# Appendix: Directional absorption coefficient of a weakly dichroic crystal

The absorption coefficient of a plane wave in an anisotropic crystal depends on the direction of its wave normal and on its polarisation. This appendix derives that dependence to first order in the absorptive part of the permittivity, first for a general crystal and then for a uniaxial one.

## A1. Premises and conventions

The crystal is homogeneous, non-magnetic and linear, and its response is local. Fields at the angular frequency $\omega$ are the real parts of complex amplitudes multiplied by $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$. The constitutive relation is

$$\mathbf D=\varepsilon_0\,\varepsilon\,\mathbf E,\qquad \varepsilon=\varepsilon'+i\varepsilon'' .\tag{1}$$

Both $\varepsilon'$ and $\varepsilon''$ are real symmetric matrices, which leaves out optical activity and magneto-optical effects. The matrix $\varepsilon'$ is positive definite. The matrix $\varepsilon''$ is positive semidefinite, which with the chosen time factor describes absorption. All conduction in the crystal is included in $\varepsilon$, so that no separate current appears in Maxwell's equations.

A dot between two vectors means $\mathbf a\cdot\mathbf b=\sum_j a_jb_j$, without complex conjugation. The wave is homogeneous: its planes of constant phase and of constant amplitude are both perpendicular to a real unit vector $\mathbf s$, the wave normal. Hence

$$\mathbf k=\frac{\omega}{c}\,N\,\mathbf s,\qquad N=n+i\kappa .\tag{2}$$

The field amplitude then falls as $e^{-\omega\kappa\,\mathbf s\cdot\mathbf r/c}$. The energy flux is quadratic in the fields and falls as $e^{-\alpha\,\mathbf s\cdot\mathbf r}$, with

$$\alpha=\frac{2\omega\kappa}{c}.\tag{3}$$

This $\alpha$ is the attenuation coefficient of the flux per unit length along the wave normal. Length along the ray is treated in section A6.

Weak dichroism is handled by a bookkeeping parameter $\tau$: the absorptive part is written $\tau\varepsilon''$, terms up to order $\tau$ are kept, and $\tau$ is set to 1 at the end.

## A2. Reduction to the plane perpendicular to the wave normal

For the plane wave, Maxwell's curl equations read

$$\mathbf k\times\mathbf E=\omega\mu_0\mathbf H,\qquad \mathbf k\times\mathbf H=-\omega\mathbf D .\tag{4}$$

Insert the first into the second and use $\varepsilon_0\mu_0c^2=1$ together with (2). The result is $N^2\,\mathbf s\times(\mathbf s\times\mathbf E)=-\varepsilon\mathbf E$. Since $\mathbf s\times(\mathbf s\times\mathbf E)=\mathbf s(\mathbf s\cdot\mathbf E)-\mathbf E$, this becomes

$$N^2P\,\mathbf E=\varepsilon\,\mathbf E,\qquad P=1-\mathbf s\mathbf s^{T}.\tag{5}$$

The matrix $P$ projects on the plane perpendicular to $\mathbf s$. The transverse part of the electric field is $\mathbf E_\perp=P\mathbf E$.

Let $\mathbf u=\varepsilon\mathbf E=\mathbf D/\varepsilon_0$. The scalar product of (5) with $\mathbf s$ gives $\mathbf s\cdot\mathbf u=0$, because $\mathbf s\cdot P\mathbf E=0$. So $\mathbf u$ is transverse and $P\mathbf u=\mathbf u$, whereas $\mathbf E$ may have a component along $\mathbf s$.

The inverse $\eta=\varepsilon^{-1}$ exists. To see this, suppose $\varepsilon\mathbf v=0$. Then $\mathbf v^\dagger\varepsilon'\mathbf v+i\,\mathbf v^\dagger\varepsilon''\mathbf v=0$. Both quadratic forms are real, so the first vanishes by itself, and positive definiteness of $\varepsilon'$ gives $\mathbf v=0$.

With $\mathbf E=\eta\mathbf u$ and $\mathbf u=P\mathbf u$, equation (5) turns into

$$P\eta P\,\mathbf u=\frac{1}{N^2}\,\mathbf u .\tag{6}$$

The case $N=0$ does not occur, since (5) would then give $\mathbf u=0$. Equation (6) is an eigenvalue problem in a two-dimensional plane. Its matrix is symmetric.

## A3. The waves without absorption

Set $\tau=0$ and let $\eta'=(\varepsilon')^{-1}$. This matrix is real, symmetric and positive definite, and so is its restriction $P\eta'P$ to the transverse plane. There are therefore two real, mutually perpendicular unit eigenvectors. Let $\mathbf d$ be one of them. Its eigenvalue is positive and defines the refractive index $n$:

$$P\eta'P\,\mathbf d=\frac1{n^2}\,\mathbf d,\qquad \frac1{n^2}=\mathbf d\cdot\eta'\mathbf d .\tag{7}$$

Choose the amplitude of the wave such that $\mathbf u=\mathbf d$. The electric field is then the real vector $\mathbf E=\eta'\mathbf d$, so the wave is linearly polarised. Its transverse part follows from (7):

$$\mathbf E_\perp=P\eta'P\,\mathbf d=\frac{\mathbf d}{n^2},\qquad |\mathbf E_\perp|^2=\frac1{n^4}.\tag{8}$$

## A4. First-order attenuation

The inverse permittivity is needed to first order in $\tau$. It is

$$(\varepsilon'+i\tau\varepsilon'')^{-1}=\eta'-i\tau\,\eta'\varepsilon''\eta'+O(\tau^2),\tag{9}$$

as multiplication by $\varepsilon'+i\tau\varepsilon''$ shows: the terms of order $\tau$ are $i\varepsilon''\eta'-i\varepsilon'\eta'\varepsilon''\eta'=0$.

Write the matrix in (6) as $A+\tau B+O(\tau^2)$, with

$$A=P\eta'P,\qquad B=-i\,P\eta'\varepsilon''\eta'P .\tag{10}$$

Assume that the two indices at the chosen $\mathbf s$ differ. The eigenvalue $1/n^2$ of $A$ in the transverse plane is then simple. A simple eigenvalue of a matrix that is analytic in $\tau$ is itself analytic near $\tau=0$, and its eigenvector can be chosen analytic too. So one may write

$$\frac1{N^2}=\frac1{n^2}+\tau\lambda_1+O(\tau^2),\qquad \mathbf u=\mathbf d+\tau\mathbf u_1+O(\tau^2).$$

The terms of order $\tau$ in (6) are

$$A\mathbf u_1+B\mathbf d=\frac1{n^2}\mathbf u_1+\lambda_1\mathbf d .\tag{11}$$

Take the scalar product with $\mathbf d$. Because $A$ is symmetric, $\mathbf d\cdot A\mathbf u_1=(A\mathbf d)\cdot\mathbf u_1=\mathbf d\cdot\mathbf u_1/n^2$, and the terms with $\mathbf u_1$ cancel. With $\mathbf d\cdot\mathbf d=1$ and $\mathbf E=\eta'\mathbf d$ there remains

$$\lambda_1=\mathbf d\cdot B\mathbf d=-i\,\mathbf E\cdot\varepsilon''\mathbf E .\tag{12}$$

The complex index is $N=(1/N^2)^{-1/2}$, on the branch that tends to $+n$. The derivative of $x^{-1/2}$ at $x=1/n^2$ equals $-n^3/2$. Thus

$$N=n-\frac{n^3}{2}\tau\lambda_1+O(\tau^2)=n+\frac{i\tau n^3}{2}\,\mathbf E\cdot\varepsilon''\mathbf E+O(\tau^2).\tag{13}$$

The first-order change of $N$ is purely imaginary, so $n$ is the index of the crystal without absorption to this order. Set $\tau=1$, read off $\kappa$ and insert it in (3):

$$\alpha=\frac{\omega}{c}\,n^3\,\mathbf E\cdot\varepsilon''\mathbf E\qquad(\mathbf E=\eta'\mathbf d,\ |\mathbf d|=1).\tag{14}$$

To remove the special choice of amplitude, use (8) in the form $n^3=1/(n|\mathbf E_\perp|^2)$. This gives

$$\boxed{\;\alpha=\frac{\omega}{c}\,\frac{\mathbf E\cdot\varepsilon''\mathbf E}{n\,|\mathbf E_\perp|^2}\;}\tag{15}$$

Numerator and denominator scale alike with the amplitude, so (15) holds for any real amplitude of the unperturbed wave. The numerator contains the whole electric field, including its component along $\mathbf s$. The denominator contains the transverse part.

## A5. The same coefficient from the energy balance

Poynting's theorem provides a second route to (15), and it shows where each factor comes from. For a real amplitude $\mathbf E$, the time-averaged power absorbed per unit volume is

$$w=\frac12\,\mathrm{Re}\left[\mathbf E\cdot(-i\omega)\varepsilon_0(\varepsilon'+i\varepsilon'')\mathbf E\right]=\frac{\omega\varepsilon_0}{2}\,\mathbf E\cdot\varepsilon''\mathbf E .\tag{16}$$

This is already of first order in $\varepsilon''$, so the field of the crystal without absorption may be inserted.

The magnetic field follows from (4) as $\mathbf H=n\,\mathbf s\times\mathbf E/(\mu_0c)$. The time-averaged energy flux along the wave normal is therefore

$$S_s=\frac12\,\mathbf s\cdot(\mathbf E\times\mathbf H)=\frac{n}{2\mu_0c}\left[|\mathbf E|^2-(\mathbf s\cdot\mathbf E)^2\right]=\frac{n\varepsilon_0c}{2}\,|\mathbf E_\perp|^2 .\tag{17}$$

Averages over time depend on position through $\zeta=\mathbf s\cdot\mathbf r$ alone, because the wave is homogeneous. Energy conservation then reads $-dS_s/d\zeta=w$. Since $S_s$ falls as $e^{-\alpha\zeta}$, the left side is $\alpha S_s$, and

$$\alpha=\frac{w}{S_s}=\frac{\omega}{c}\,\frac{\mathbf E\cdot\varepsilon''\mathbf E}{n|\mathbf E_\perp|^2}.$$

This agrees with (15). The longitudinal field takes part in the absorption (16), but it carries no energy along $\mathbf s$, as (17) shows.

## A6. Uniaxial crystal

### Principal coefficients

Let the optic axis be the $z$ axis, and let $\varepsilon'$ and $\varepsilon''$ share the uniaxial symmetry:

$$\varepsilon=\mathrm{diag}(\varepsilon_o,\varepsilon_o,\varepsilon_e),\qquad \varepsilon_o=n_o^2+i\varepsilon_o'',\qquad \varepsilon_e=n_e^2+i\varepsilon_e'' .\tag{18}$$

Consider first a wave normal perpendicular to the optic axis. The two polarisations have $\mathbf E$ perpendicular and parallel to the axis, and in both cases $\mathbf E$ is transverse. Equation (15) then gives the principal coefficients

$$\alpha_o=\frac{\omega}{c}\frac{\varepsilon_o''}{n_o},\qquad \alpha_e=\frac{\omega}{c}\frac{\varepsilon_e''}{n_e}.\tag{19}$$

These relations define $\alpha_o$ and $\alpha_e$ below. Both are coefficients of the energy flux, not of the amplitude.

### Separation of the two waves

Let the wave normal make the angle $\theta$ with the optic axis, and choose the $x$ axis such that

$$\mathbf s=(\sin\theta,0,\cos\theta).$$

The transverse plane is spanned by the unit vectors $\mathbf y=(0,1,0)$ and $\mathbf d=(\cos\theta,0,-\sin\theta)$. In this basis the elements of $P\eta P$ are

$$\mathbf y\cdot\eta\mathbf y=\frac1{\varepsilon_o},\qquad \mathbf y\cdot\eta\mathbf d=0,\qquad \mathbf d\cdot\eta\mathbf d=\frac{\cos^2\theta}{\varepsilon_o}+\frac{\sin^2\theta}{\varepsilon_e}.\tag{20}$$

The matrix is diagonal also for complex $\varepsilon_o$ and $\varepsilon_e$. Each diagonal element is therefore an eigenvalue $1/N^2$ and can be expanded by itself. The condition of unequal indices used in section A4 is not needed here, and the results include propagation along the optic axis.

### Ordinary wave

The first element of (20) gives $N^2=\varepsilon_o$ at every $\theta$. To first order $N=n_o+i\varepsilon_o''/(2n_o)$, and (3) gives

$$\alpha=\frac{\omega}{c}\frac{\varepsilon_o''}{n_o}=\alpha_o .\tag{21}$$

The ordinary wave has the same absorption coefficient in all directions.

### Extraordinary wave

Without absorption, the last element of (20) gives the index

$$\frac1{n(\theta)^2}=\frac{\cos^2\theta}{n_o^2}+\frac{\sin^2\theta}{n_e^2}.\tag{22}$$

The electric field belonging to the unit vector $\mathbf d$ is

$$\mathbf E=\eta'\mathbf d=\left(\frac{\cos\theta}{n_o^2},\,0,\,-\frac{\sin\theta}{n_e^2}\right).\tag{23}$$

Its quadratic form with $\varepsilon''$ is

$$\mathbf E\cdot\varepsilon''\mathbf E=\frac{\varepsilon_o''\cos^2\theta}{n_o^4}+\frac{\varepsilon_e''\sin^2\theta}{n_e^4}.$$

By (19), $\varepsilon_o''=cn_o\alpha_o/\omega$ and $\varepsilon_e''=cn_e\alpha_e/\omega$. One power of each index cancels:

$$\mathbf E\cdot\varepsilon''\mathbf E=\frac c\omega\left[\frac{\alpha_o\cos^2\theta}{n_o^3}+\frac{\alpha_e\sin^2\theta}{n_e^3}\right].\tag{24}$$

Insertion in (14) gives the directional absorption coefficient of the extraordinary wave:

$$\boxed{\;\alpha(\theta)=n(\theta)^3\left[\frac{\alpha_o\cos^2\theta}{n_o^3}+\frac{\alpha_e\sin^2\theta}{n_e^3}\right]\;}\tag{25}$$

At $\theta=0$ the index is $n_o$ and $\alpha=\alpha_o$, so the two waves are absorbed equally along the optic axis. At $\theta=\pi/2$ the index is $n_e$ and $\alpha=\alpha_e$.

### Comparison with the squared-cosine mixture

If $n_o=n_e$, equation (25) reduces to the mixture

$$\alpha_{\rm mix}=\alpha_o\cos^2\theta+\alpha_e\sin^2\theta .\tag{26}$$

For unequal indices the weights of $\alpha_o$ and $\alpha_e$ in (25) differ from those in (26). Their sum is

$$W(\theta)=n(\theta)^3\left[\frac{\cos^2\theta}{n_o^3}+\frac{\sin^2\theta}{n_e^3}\right].\tag{27}$$

To bound $W$, consider the numbers $1/n_o^2$ and $1/n_e^2$ with weights $\cos^2\theta$ and $\sin^2\theta$. By (22) their weighted mean is $1/n(\theta)^2$. The function $x^{3/2}$ is strictly convex for $x>0$, so Jensen's inequality gives

$$\frac{\cos^2\theta}{n_o^3}+\frac{\sin^2\theta}{n_e^3}\ \ge\ \frac1{n(\theta)^3},\qquad\text{hence}\qquad W(\theta)\ge1 .$$

The inequality is strict for $n_o\neq n_e$ and $0<\theta<\pi/2$. A birefringent crystal with $\alpha_o=\alpha_e$ thus still has a direction-dependent absorption: its extraordinary wave is absorbed more strongly at oblique angles than along either principal direction.

### Linear form

Division of (25) by $n(\theta)^3$ gives

$$\frac{\alpha(\theta)}{n(\theta)^3}=\frac{\alpha_o}{n_o^3}+\left(\frac{\alpha_e}{n_e^3}-\frac{\alpha_o}{n_o^3}\right)\sin^2\theta .\tag{28}$$

The quantity $\alpha/n^3$ is linear in $\sin^2\theta$. If the indices and $\alpha_o$ are known, one value of $\alpha$ at an angle with $\sin\theta\ne0$ determines the other principal coefficient:

$$\alpha_e=\frac{n_e^3}{\sin^2\theta}\left[\frac{\alpha(\theta)}{n(\theta)^3}-\frac{\alpha_o\cos^2\theta}{n_o^3}\right].\tag{29}$$

### Length along the ray

The time-averaged Poynting vector points along $\mathbf E\times(\mathbf s\times\mathbf E)$. This vector has the component $|\mathbf E_\perp|^2$ along $\mathbf s$. Its length is $|\mathbf E||\mathbf E_\perp|$, because $\mathbf E$ is perpendicular to $\mathbf s\times\mathbf E$ and $|\mathbf s\times\mathbf E|=|\mathbf E_\perp|$. The angle $\rho$ between ray and wave normal therefore satisfies

$$\cos\rho=\frac{|\mathbf E_\perp|}{|\mathbf E|},\qquad \tan\rho=\frac{|\mathbf s\cdot\mathbf E|}{|\mathbf E_\perp|}.$$

From (23), $\mathbf s\cdot\mathbf E=\sin\theta\cos\theta\,(1/n_o^2-1/n_e^2)$, and from (8), $|\mathbf E_\perp|=1/n^2$. For $0\le\theta\le\pi/2$ this gives

$$\tan\rho=n(\theta)^2\sin\theta\cos\theta\left|\frac1{n_o^2}-\frac1{n_e^2}\right| .\tag{30}$$

A path of length $\ell$ along the ray advances by $\ell\cos\rho$ along the wave normal. The attenuation coefficient per unit length of ray is thus

$$\alpha_{\rm ray}=\alpha\cos\rho .\tag{31}$$

In a plate whose faces are perpendicular to $\mathbf s$, the ray path is $L/\cos\rho$ for a thickness $L$. The product of path and coefficient is $\alpha L$ in either description.

## A7. Numerical illustration

Consider a model wafer of a doped uniaxial semiconductor in light of vacuum wavelength $\lambda=$ 808 nm. Its assumed indices are $n_o=$ 2.3 and $n_e=$ 2.5, and its assumed principal absorption coefficients are $\alpha_o=$ 10 cm$^{-1}$ and $\alpha_e=$ 40 cm$^{-1}$. The wafer has the thickness $L=$ 0.5 mm, and its optic axis is inclined by $\theta=$ 40° to the surface normal.

The light enters at normal incidence. The tangential component of $\mathbf k$ is continuous at the face and vanishes, so the wave normal inside is the surface normal and the wave is homogeneous, as (2) requires.

**Permittivity.** With $\omega/c=2\pi/\lambda$, equation (19) gives $\varepsilon_o''=$ 2.96 × 10⁻⁴ and $\varepsilon_e''=$ 0.00129. Both are smaller than a thousandth of the corresponding real parts $n_o^2$ and $n_e^2$.

**Index.** Equation (22) gives $n(\theta)=$ 2.377.

**Absorption coefficient.** The two terms of (25), each with the factor $n(\theta)^3$, are

- $n^3\alpha_o\cos^2\theta/n_o^3=$ 6.47 cm$^{-1}$,
- $n^3\alpha_e\sin^2\theta/n_e^3=$ 14.2 cm$^{-1}$.

Their sum is $\alpha(\theta)=$ 20.7 cm$^{-1}$. The value of $2\omega\,\mathrm{Im}\,N/c$ from the last element of (20), with complex permittivities and without expansion, agrees with this sum to within a relative $10^{-6}$.

**Mixture.** Equation (26) would give $\alpha_{\rm mix}=$ 22.4 cm$^{-1}$, which exceeds $\alpha(\theta)$ by 8.32 percent. The sum of weights (27) is $W=$ 1.0025, which is larger than 1 as Jensen's inequality demands. The mixture is nevertheless too large here, because it gives the larger coefficient $\alpha_e$ too much weight.

The plot below shows $\alpha(\theta)$ from (25), the mixture (26) and the constant coefficient of the ordinary wave against the angle $\theta$, with $n_o=$ 2.3, $n_e=$ 2.5, $\alpha_o=$ 10 cm$^{-1}$ and $\alpha_e=$ 40 cm$^{-1}$ held fixed. The mixture agrees with $\alpha(\theta)$ along and perpendicular to the optic axis and lies above it at all angles between.

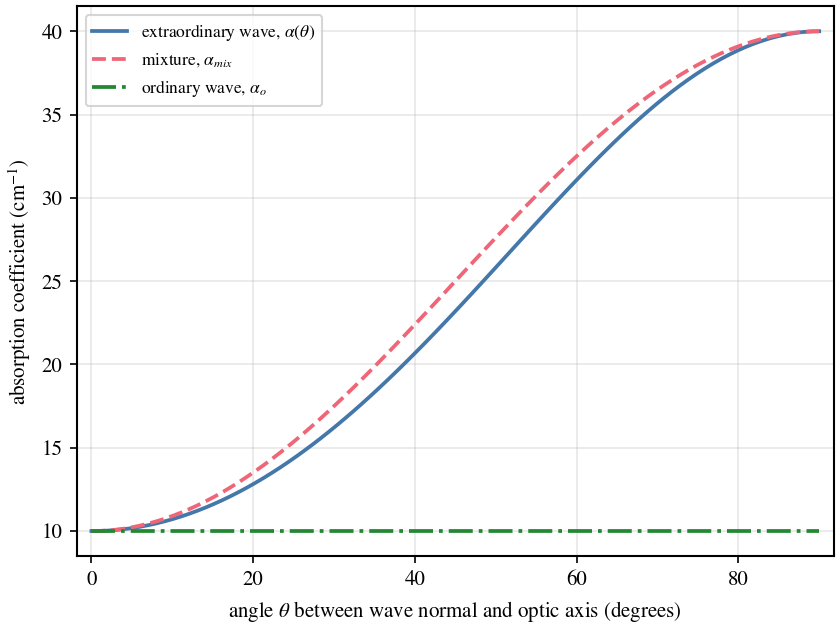

**Ray.** The angle between ray and wave normal is $\rho=$ 4.62° by (30), and the coefficient per unit length of ray is $\alpha_{\rm ray}=$ 20.6 cm$^{-1}$ by (31).

**Transmission.** The fraction of the flux that survives one passage between the faces, with reflections at the faces left out, is $e^{-\alpha L}$:

| Wave in the model wafer | $\alpha$ (cm$^{-1}$) | $e^{-\alpha L}$ |
|---|---:|---:|
| ordinary | 10 | 0.607 |
| extraordinary | 20.7 | 0.356 |

For these assumed parameters, a single passage absorbs a fraction 0.644 of the extraordinary wave and a fraction 0.393 of the ordinary wave.